\section*{How do Wannier centres give the polarisation of a crystal?}

For a finite neutral body I can compute the dipole moment from the charge density. For a periodic crystal I tried the same integral over one cell and got stuck. With the one-dimensional density $q(x)=q_0\cos(2\pi x/L)$ and a cell that starts at $s$,
\begin{equation}
\frac1L\int_s^{s+L}x\,q(x)\,dx=\frac{q_0L}{2\pi}\sin\frac{2\pi s}{L},
\end{equation}
so the answer depends on where I cut the cell. I have been told to use
\begin{equation}
\mathbf P=\frac eV\Big[\sum_s Z_s\boldsymbol\tau_s-f\sum_n\mathbf r_n\Big]
\label{goal}
\end{equation}
instead, with $\mathbf r_n$ the centres of Wannier functions. But Wannier functions are not unique either. Where does this formula come from, what part of it is free of arbitrary choices, and how would I use it for a ferroelectric memory oxide?

\section*{Answer}

The route is to compute the current that flows while the crystal changes slowly, to write that current as a time derivative, and to recognise the differentiated quantity as a sum of Wannier centres.

\subsection*{1. Premises and conventions}

The elementary charge is $e>0$, so an electron carries $-e$. The cell has fixed lattice vectors $\mathbf a_j$ and volume $V$. The reciprocal vectors obey $\mathbf G_i\cdot\mathbf a_j=2\pi\delta_{ij}$. The premises are these.

\begin{enumerate}
\item Rigid ion cores of charge $Z_se$ sit at $\boldsymbol\tau_s(\lambda)$. A parameter $\lambda$ describes the state of the crystal, for example the displacement of a sublattice.
\item The valence electrons are independent and move in a prescribed local potential $U(\mathbf r;\lambda)$ with the period of the lattice. The macroscopic electric field is zero.
\item At every $\mathbf k$ and $\lambda$ the lowest $N$ bands are filled and separated by a gap from the empty ones. Each band state holds $f$ electrons: $f=2$ for spin-paired orbitals, $f=1$ for spinors. The cell is neutral, $\sum_sZ_s=fN$.
\item At the initial $\lambda$ the filled space has an orthonormal basis $u_{n\mathbf k}$, $n=1,\dots,N$, that is smooth in $\mathbf k$ and obeys the periodic convention below.
\item The change of polarisation is the time integral of the cell-averaged current density, $\Delta\mathbf P=\int\mathbf j\,dt$.
\end{enumerate}

Bloch functions are written $\psi_{n\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$, with $u_{n\mathbf k}$ periodic in $\mathbf r$ and normalised to 1 over one cell. Brackets between $u$'s are integrals over one cell. The periodic convention is $\psi_{n,\mathbf k+\mathbf G}=\psi_{n\mathbf k}$, that is, $u_{n,\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}u_{n\mathbf k}$. The $u_{n\mathbf k}$ need not be energy eigenstates one by one; they need to span the filled space. The Hamiltonian that acts on them is
\begin{equation}
H_{\mathbf k}=\frac{(-i\hbar\nabla+\hbar\mathbf k)^2}{2m}+U,\qquad
\mathbf v_{\mathbf k}=\frac1\hbar\nabla_{\mathbf k}H_{\mathbf k},
\end{equation}
where $\mathbf v_{\mathbf k}$ is the velocity operator.

Let $P=\sum_n|u_{n\mathbf k}\rangle\langle u_{n\mathbf k}|$ be the projector on the filled space and $Q=1-P$. The gap makes $P$ smooth in $\mathbf k$ and $\lambda$. The basis of premise 4 is carried to other $\lambda$ by
\begin{equation}
\partial_\lambda|u_{n\mathbf k}\rangle=K|u_{n\mathbf k}\rangle,\qquad K=[\partial_\lambda P,P].
\label{kato}
\end{equation}
$K$ is anti-Hermitian, so the basis stays orthonormal. Differentiating $P^2=P$ gives $P(\partial_\lambda P)P=0$, and with it $[K,P]=\partial_\lambda P$, so the basis stays in the filled space. Since $P_{\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}P_{\mathbf k}e^{i\mathbf G\cdot\mathbf r}$, the periodic convention survives too. We therefore have a basis that is smooth in both $\mathbf k$ and $\lambda$.

\subsection*{2. The current during a slow change}

Let $\lambda=\Lambda(t/T)$ with $\Lambda$ smooth and $\Lambda'(0)=0$, and let $T\to\infty$. The one-particle density matrix starts as $P$ and obeys $i\hbar\dot\rho=[H_{\mathbf k},\rho]$. Write $\rho=P+\rho_1+O(T^{-2})$ with $\rho_1$ of order $1/T$. Because $\dot\rho_1$ is of order $T^{-2}$, the terms of order $1/T$ are
\begin{equation}
i\hbar\dot\lambda\,\partial_\lambda P=[H_{\mathbf k},\rho_1].
\end{equation}
The evolution is unitary, so $\rho^2=\rho$, and to first order $P\rho_1+\rho_1P=\rho_1$. Hence $P\rho_1P=0$ and $Q\rho_1Q=0$: the correction $\rho_1$ connects filled with empty states. For a filled eigenstate $|a\rangle$ and an empty one $|c\rangle$ of $H_{\mathbf k}$,
\begin{equation}
\langle c|\rho_1|a\rangle=\frac{i\hbar\dot\lambda\,\langle c|\partial_\lambda P|a\rangle}{E_c-E_a}.
\label{rho1}
\end{equation}

The velocity has a similar form. With $\partial_\alpha=\partial/\partial k_\alpha$, differentiating $[H_{\mathbf k},P]=0$ gives $[\partial_\alpha H_{\mathbf k},P]=-[H_{\mathbf k},\partial_\alpha P]$, and its matrix element is
\begin{equation}
\langle a|\partial_\alpha H_{\mathbf k}|c\rangle=(E_a-E_c)\langle a|\partial_\alpha P|c\rangle.
\label{vel}
\end{equation}
In the product of \eqref{rho1} and \eqref{vel} the energy denominators cancel:
\begin{equation}
\mathrm{Tr}(v_\alpha\rho_1)=-i\dot\lambda\sum_{a,c}\langle a|\partial_\alpha P|c\rangle\langle c|\partial_\lambda P|a\rangle+\text{c.c.}
\end{equation}
The sum over $a$ is a trace over the filled space and may be taken in the smooth basis. There $Q\,\partial_\lambda P|u_n\rangle=Q|\partial_\lambda u_n\rangle$, and likewise for $\partial_\alpha$. This gives
\begin{equation}
\mathrm{Tr}(v_\alpha\rho_1)=-i\dot\lambda\sum_n\big[\langle\partial_\alpha u_n|Q|\partial_\lambda u_n\rangle-\langle\partial_\lambda u_n|Q|\partial_\alpha u_n\rangle\big].
\label{withQ}
\end{equation}

Now $Q$ can be replaced by 1. The difference would be the same bracket with $P=\sum_m|u_m\rangle\langle u_m|$ in place of $Q$. Orthonormality gives $\langle\partial u_n|u_m\rangle=-\langle u_n|\partial u_m\rangle$, so the two terms of that bracket are
\begin{equation}
-\sum_{nm}\langle u_n|\partial_\alpha u_m\rangle\langle u_m|\partial_\lambda u_n\rangle
\quad\text{and}\quad
+\sum_{nm}\langle u_n|\partial_\lambda u_m\rangle\langle u_m|\partial_\alpha u_n\rangle,
\end{equation}
and they cancel when $n$ and $m$ are exchanged in one of them.

\subsection*{3. The current is a time derivative}

Define
\begin{equation}
A_\alpha=\sum_ni\langle u_n|\partial_\alpha u_n\rangle,\qquad
A_\lambda=\sum_ni\langle u_n|\partial_\lambda u_n\rangle .
\end{equation}
In $\partial_\lambda A_\alpha-\partial_\alpha A_\lambda$ the mixed second derivatives cancel, and what remains is the right-hand side of \eqref{withQ} with $Q\to1$, divided by $\dot\lambda$. Therefore
\begin{equation}
\mathrm{Tr}(v_\alpha\rho_1)=\dot\lambda\,(\partial_\lambda A_\alpha-\partial_\alpha A_\lambda).
\label{curv}
\end{equation}

The electronic current density follows by integrating over the Brillouin zone (BZ):
\begin{equation}
j_\alpha^{\rm el}=-\frac{ef}{(2\pi)^3}\int_{\rm BZ}d^3k\,\mathrm{Tr}(v_\alpha\rho).
\end{equation}
Two contributions drop out, both because a $\mathbf k$-derivative of a function with the period of the reciprocal lattice integrates to zero:
\begin{itemize}
\item The zeroth-order term is $\mathrm{Tr}(v_\alpha P)=\hbar^{-1}\partial_\alpha\mathrm{Tr}(PH_{\mathbf k})$. Here $\mathrm{Tr}(H_{\mathbf k}\partial_\alpha P)=0$ was used: $\partial_\alpha P$ connects filled with empty states, and $H_{\mathbf k}$ does not.
\item The term $\partial_\alpha A_\lambda$ in \eqref{curv} is such a derivative, since the phase $e^{-i\mathbf G\cdot\mathbf r}$ does not depend on $\lambda$ and cancels in $A_\lambda$.
\end{itemize}
With the definition
\begin{equation}
\mathbf r_n=\frac{V}{(2\pi)^3}\int_{\rm BZ}d^3k\;i\langle u_{n\mathbf k}|\nabla_{\mathbf k}u_{n\mathbf k}\rangle
\label{centre}
\end{equation}
what is left reads
\begin{equation}
\mathbf j^{\rm el}=-\frac{ef}{V}\frac{d}{dt}\sum_n\mathbf r_n .
\end{equation}
The neglected part of $\rho$ is of order $T^{-2}$ and acts for a time $T$, so its contribution to the transported charge vanishes as $T\to\infty$.

The cores add $\mathbf j^{\rm ion}=(e/V)\sum_sZ_s\dot{\boldsymbol\tau}_s$. Integrating the total current over time gives
\begin{equation}
\Delta\mathbf P=\Delta\left\{\frac eV\Big[\sum_sZ_s\boldsymbol\tau_s-f\sum_n\mathbf r_n\Big]\right\}.
\label{delta}
\end{equation}
Setting the constant of integration to zero defines the formal polarisation \eqref{goal}. Moving the origin by $\mathbf d$ changes the bracket by $\mathbf d\,(\sum_sZ_s-fN)=0$.

\subsection*{4. The vectors $\mathbf r_n$ are Wannier centres}

The Wannier function of the home cell is
\begin{equation}
w_n(\mathbf r)=\frac{V}{(2\pi)^3}\int_{\rm BZ}d^3k\,e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}(\mathbf r),
\end{equation}
and $w_n(\mathbf r-\mathbf R)$ is its copy in cell $\mathbf R$. For cell-periodic $g_{\mathbf k}$ and $h_{\mathbf k}$, and $\mathbf k,\mathbf k'$ in one zone,
\begin{equation}
\int d^3r\,\big(e^{i\mathbf k\cdot\mathbf r}g_{\mathbf k}\big)^*e^{i\mathbf k'\cdot\mathbf r}h_{\mathbf k'}
=\frac{(2\pi)^3}{V}\,\delta(\mathbf k-\mathbf k')\,\langle g_{\mathbf k}|h_{\mathbf k}\rangle ,
\label{ortho}
\end{equation}
where the left integral runs over all space. With $g=h=u_n$ this shows that $w_n$ is normalised.

To apply the position operator, use $\mathbf r\,e^{i\mathbf k\cdot\mathbf r}=-i\nabla_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$ and integrate by parts:
\begin{equation}
\mathbf r\,w_n(\mathbf r)=\frac{V}{(2\pi)^3}\int_{\rm BZ}d^3k\,e^{i\mathbf k\cdot\mathbf r}\,i\nabla_{\mathbf k}u_{n\mathbf k}(\mathbf r).
\end{equation}
The boundary term is the integral of $-i\nabla_{\mathbf k}\psi_{n\mathbf k}$, which vanishes because $\psi_{n\mathbf k}$ is smooth and periodic in $\mathbf k$. Projecting on $w_n$ with \eqref{ortho} yields
\begin{equation}
\int d^3r\,\mathbf r\,|w_n(\mathbf r)|^2=\frac{V}{(2\pi)^3}\int_{\rm BZ}d^3k\,i\langle u_{n\mathbf k}|\nabla_{\mathbf k}u_{n\mathbf k}\rangle=\mathbf r_n .
\end{equation}
So \eqref{goal} is the dipole moment per volume of point charges $Z_se$ at the cores and $-fe$ at the Wannier centres.

\subsection*{5. What the choice of Wannier functions can change}

Take two smooth periodic bases $u_n$ and $u_n'$ of the same filled space. They are related by $|u'_n\rangle=\sum_m|u_m\rangle U_{mn}(\mathbf k)$, where $U_{mn}=\langle u_m|u_n'\rangle$ is unitary, smooth and periodic in $\mathbf k$. Inserting this,
\begin{equation}
\sum_ni\langle u'_n|\nabla_{\mathbf k}u'_n\rangle=\sum_ni\langle u_n|\nabla_{\mathbf k}u_n\rangle+i\,\mathrm{Tr}(U^\dagger\nabla_{\mathbf k}U),
\end{equation}
and the last term equals $i\nabla_{\mathbf k}\ln\det U$. Write $\det U=e^{-i\theta(\mathbf k)}$ with $\theta$ continuous; the last term is then $\nabla_{\mathbf k}\theta$. Periodicity of $\det U$ requires $\theta(\mathbf k+\mathbf G_j)=\theta(\mathbf k)+2\pi m_j$ with integers $m_j$, which by continuity do not depend on $\mathbf k$. Hence $\theta(\mathbf k)=\mathbf k\cdot\mathbf R+{}$a periodic function, with the lattice vector $\mathbf R=\sum_jm_j\mathbf a_j$. The periodic part integrates to zero, and
\begin{equation}
\sum_n\mathbf r'_n=\sum_n\mathbf r_n+\mathbf R .
\label{shift}
\end{equation}

For a single filled band, \eqref{shift} fixes the centre itself up to a lattice vector. With two or more bands the separate centres are less rigid. Mix two of them by a constant angle $\beta$: $w_1'=w_1\cos\beta+w_2\sin\beta$ and $w_2'=-w_1\sin\beta+w_2\cos\beta$. Then
\begin{equation}
\mathbf r_1'=\mathbf r_1\cos^2\beta+\mathbf r_2\sin^2\beta+\sin2\beta\;\mathrm{Re}\langle w_1|\mathbf r|w_2\rangle ,
\end{equation}
which moves continuously with $\beta$, while $\mathbf r_1'+\mathbf r_2'=\mathbf r_1+\mathbf r_2$.

By \eqref{shift} the electronic part of $\mathbf P$ is defined modulo $fe\mathbf R/V$. Naming an equivalent core in another cell changes $\mathbf P$ by $Z_se\mathbf R/V$. The formal polarisation is therefore a set of equally spaced values, or branches. The change \eqref{delta} along a given path has no such freedom, because cores and basis are followed continuously.

\subsection*{6. A number: switching a model memory oxide}

Consider the interior of a ferroelectric memory film, modelled as a periodic oxide MO$_2$ at zero macroscopic field. All structural data here are assumed. The cell is tetragonal, with sides $a=$ 3.3 \AA{} in the plane and $c=$ 3.1 \AA{} along the film normal $z$. It contains
\begin{itemize}
\item one cation core with $Z=4$ at the origin;
\item two anion cores with $Z=6$ above $(a/2,0)$ and $(0,a/2)$, both at height $c/2-\delta$ with $\delta=$ 0.20 \AA;
\item eight doubly occupied Wannier functions ($f=2$), four per anion: one centre lies $h_1=$ 0.30 \AA{} above its anion and three lie $h_2=$ 0.12 \AA{} below it.
\end{itemize}
The cell is neutral, since $4+2\cdot6=2\cdot8$. The $z$ components of the sums are
\begin{align}
\sum_sZ_s\tau_{s,z}&=12\Big(\frac c2-\delta\Big)=6c-12\delta,\\
\sum_nr_{n,z}&=8\Big(\frac c2-\delta\Big)+2h_1-6h_2=4c-8\delta+2h_1-6h_2 .
\end{align}
Inserted in \eqref{goal}, with $V=a^2c$,
\begin{equation}
P_z=\frac eV\big[-2c+4(\delta+3h_2-h_1)\big].
\end{equation}
This formal value is −2.45 C/m$^2$. All core charges and $f$ are even, so a branch spacing along $z$ is $2ec/V=2e/a^2=$ 2.94 C/m$^2$. Adding it once removes the term $-2c$ and gives the branch that vanishes when $\delta$, $h_1$ and $h_2$ do:
\begin{equation}
P_{\rm s}=\frac{4e}{V}(\delta+3h_2-h_1).
\end{equation}
Its value is 0.494 C/m$^2$. Of this, 0.380 C/m$^2$ comes from anions that carry their Wannier centres rigidly, and 0.114 C/m$^2$ from the displacement of the centres relative to the anions.

The opposite state is the image under inversion at the cation: the anions sit at $c/2+\delta$, and the centre offsets change sign. Assume that the film switches along an insulating path on which the anions pass through height $c/2$ and the sum of the centres goes continuously from its first value to
\begin{equation}
\sum_nr_{n,z}=4c+8\delta-2h_1+6h_2 .
\end{equation}
The term $-2c$ is then common to both ends, and \eqref{delta} gives
\begin{equation}
\Delta P_z=-2P_{\rm s}=-\frac{8e}{V}(\delta+3h_2-h_1).
\end{equation}
The charge that flows per unit area when this model oxide switches is thus 0.987 C/m$^2$ in magnitude.

Two branches of the formal polarisation, the one computed first and the one shifted by $2e/a^2$, are compared here along a switching path from the initial state (left) to the opposite one (right). The cell sides are fixed at $a=$ 3.3 \AA{} and $c=$ 3.1 \AA{}, and the offsets of the Wannier centres from their anions are assumed to vary in proportion to the anion displacement from $c/2$. The lines are parallel: the value of $P_z$ depends on the branch, but both fall by the same 0.987 C/m$^2$.

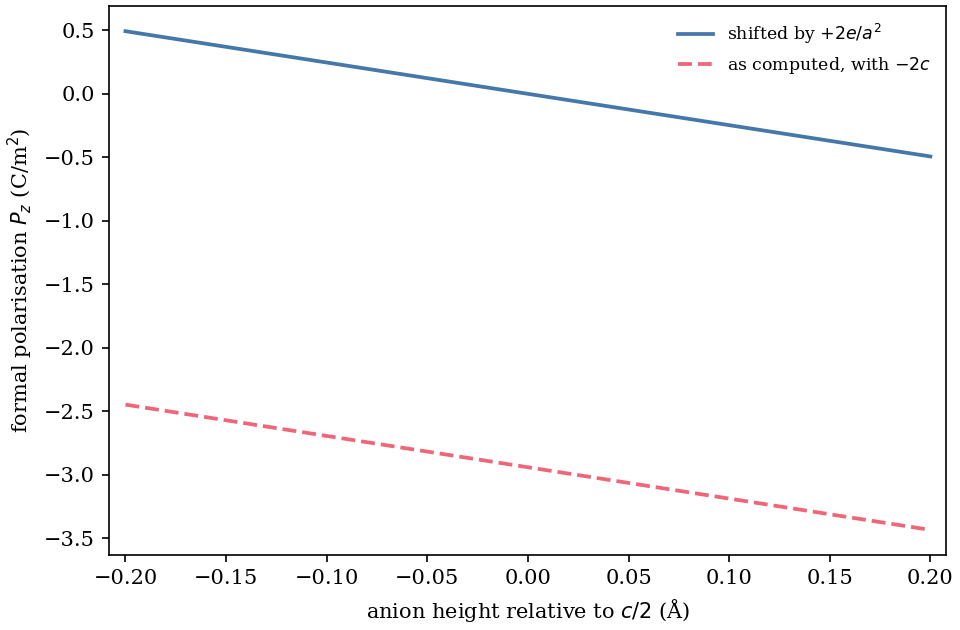

